# Where to test an orbital for lobes

Is the charge along an orbital's axis one Gaussian cloud, or is it split into two p lobes? Suppose both models have the same mean-square extent $\sigma^2=\langle z^2\rangle$. For a density even in $z$, with the scattering vector $q=4\pi s$ along the axis, the form factor is

$$f_\parallel=\langle\cos qz\rangle=1-\frac{q^2\sigma^2}{2}+\frac{q^4\langle z^4\rangle}{24}-\dots$$

The models therefore first differ in the fourth moment. A Gaussian has $\langle z^4\rangle=3\sigma^4$, and a nodeless p density, $\propto z^2e^{-ar}$, has $\frac{20}{9}\sigma^4$. Their leading difference is

$$\Delta f\approx\frac{3-\frac{20}{9}}{24}(q\sigma)^4=\frac{7}{216}(q\sigma)^4 .$$

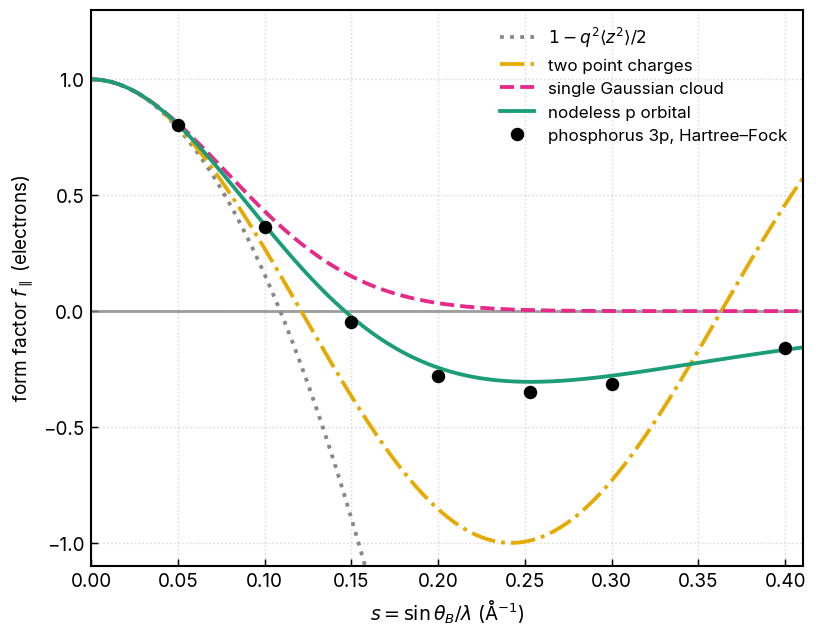

## Choosing the scattering vector

All the curves use the $\sigma=1.95$ bohr of a phosphorus 3p orbital, calculated for the free atom. At the first black point $q\sigma\approx0.65$, so $\Delta f\approx0.006$ electrons, and the magenta and teal curves nearly coincide there. A calculation at this $s$ would check the width of the orbital and say little about its shape.

Now follow these two curves to the right until the vertical gap between them is widest. That is the $s$ to choose: the gap is about 0.3 electrons, some fifty times the first one. The Hartree–Fock points near it lie even further from magenta than teal does. Their sign alone excludes the Gaussian, whose transform $e^{-q^2\sigma^2/2}$ is positive at every $q$.

Going much further out weakens the test. Magenta stays near zero while teal and the black points climb back towards it; at the last point only about half the gap is left. Beyond the figure, near $s=0.57$ Å$^{-1}$, the calculated 3p form factor crosses zero, and there it would pass for the Gaussian.

## What the sign proves

A negative value does not by itself prove a nodal plane, since a uniform slab of charge also gives one. The test decides between the two models named. It also needs the density of one orbital: in the free atom, three equally filled 3p orbitals add up to a sphere.